# The toll along a memory string

Flash memory stores data in cells strung together like beads. To read one, the chip raises the voltage on that cell's control gate until a small set current flows through the whole string. The gate voltage needed is the read threshold, and it reveals what the cell holds.

But the neighbours carry the same current. If they hold the highest stored level instead of being erased, they resist it more, and the threshold moves. The figure shows by how much, calculated for a model string with 0.4 volts across it and typical component values.

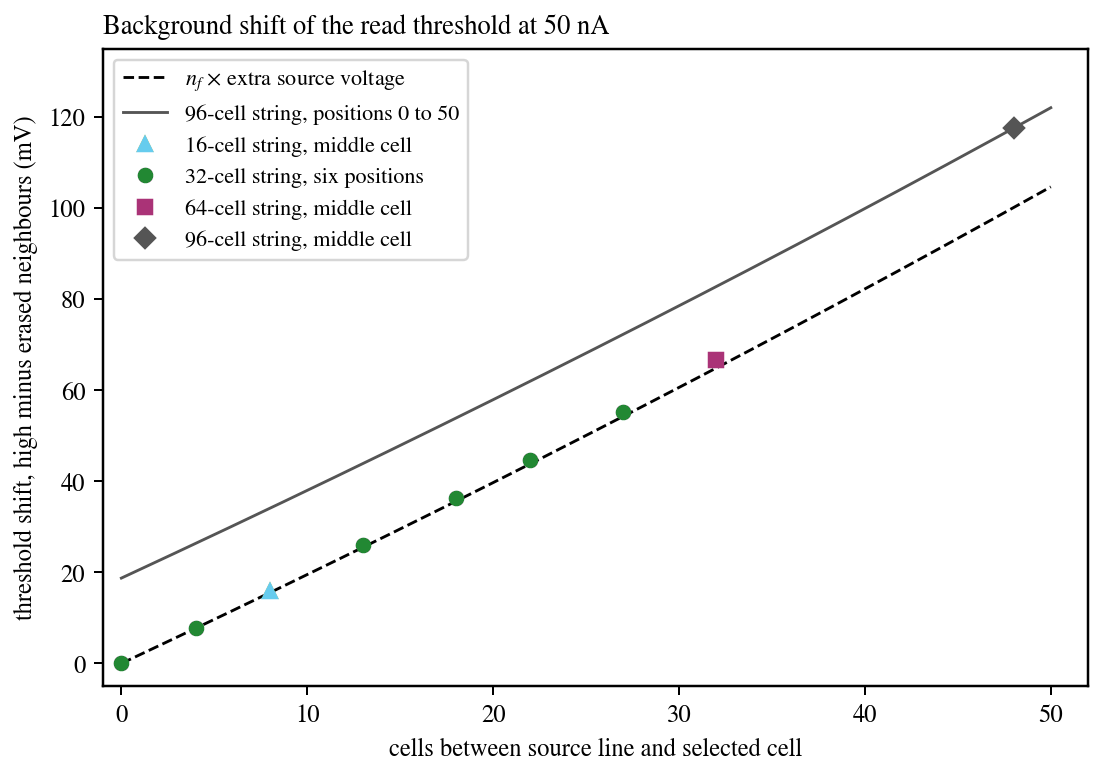

## Count the cells on one side

Follow the green circles. They come from one 32-cell string, yet the triangle and the square, from strings half and twice as long, fall almost on the same dashed line. What counts is the number of cells between the source line, the grounded end, and the cell being read. Each adds a little voltage beneath that cell, and the gate must make up for it 1.8 times over (the factor $n_f$). For the toll per cell, divide the dashed line's height at 20 by 20.

## When the string runs short of voltage

The 96-cell string breaks away. Look at its solid line at position zero: no cells lie on the source side, yet the shift is already there. It must come from the other side. So many resisting neighbours use up most of the 0.4 volts, and the selected cell, left with too little across it, needs an extra push from its gate. Moving the selected cell hardly changes this surcharge, because the other 95 cells are always somewhere in the string.

Now try a case that isn't drawn: the 96-cell string read at 25 nanoamperes instead of 50. Half the current loses roughly half the voltage in the neighbours. The toll halves, and the selected cell keeps ample voltage, so the surcharge all but vanishes. For the middle cell, halve the height of the dashed line directly below the dark diamond. The estimate is about 50 millivolts, less than half the diamond's own value: halving the current more than halves the shift.

Cost: the run behind this took 0.31 s (wall time) on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs, which can slow a run.
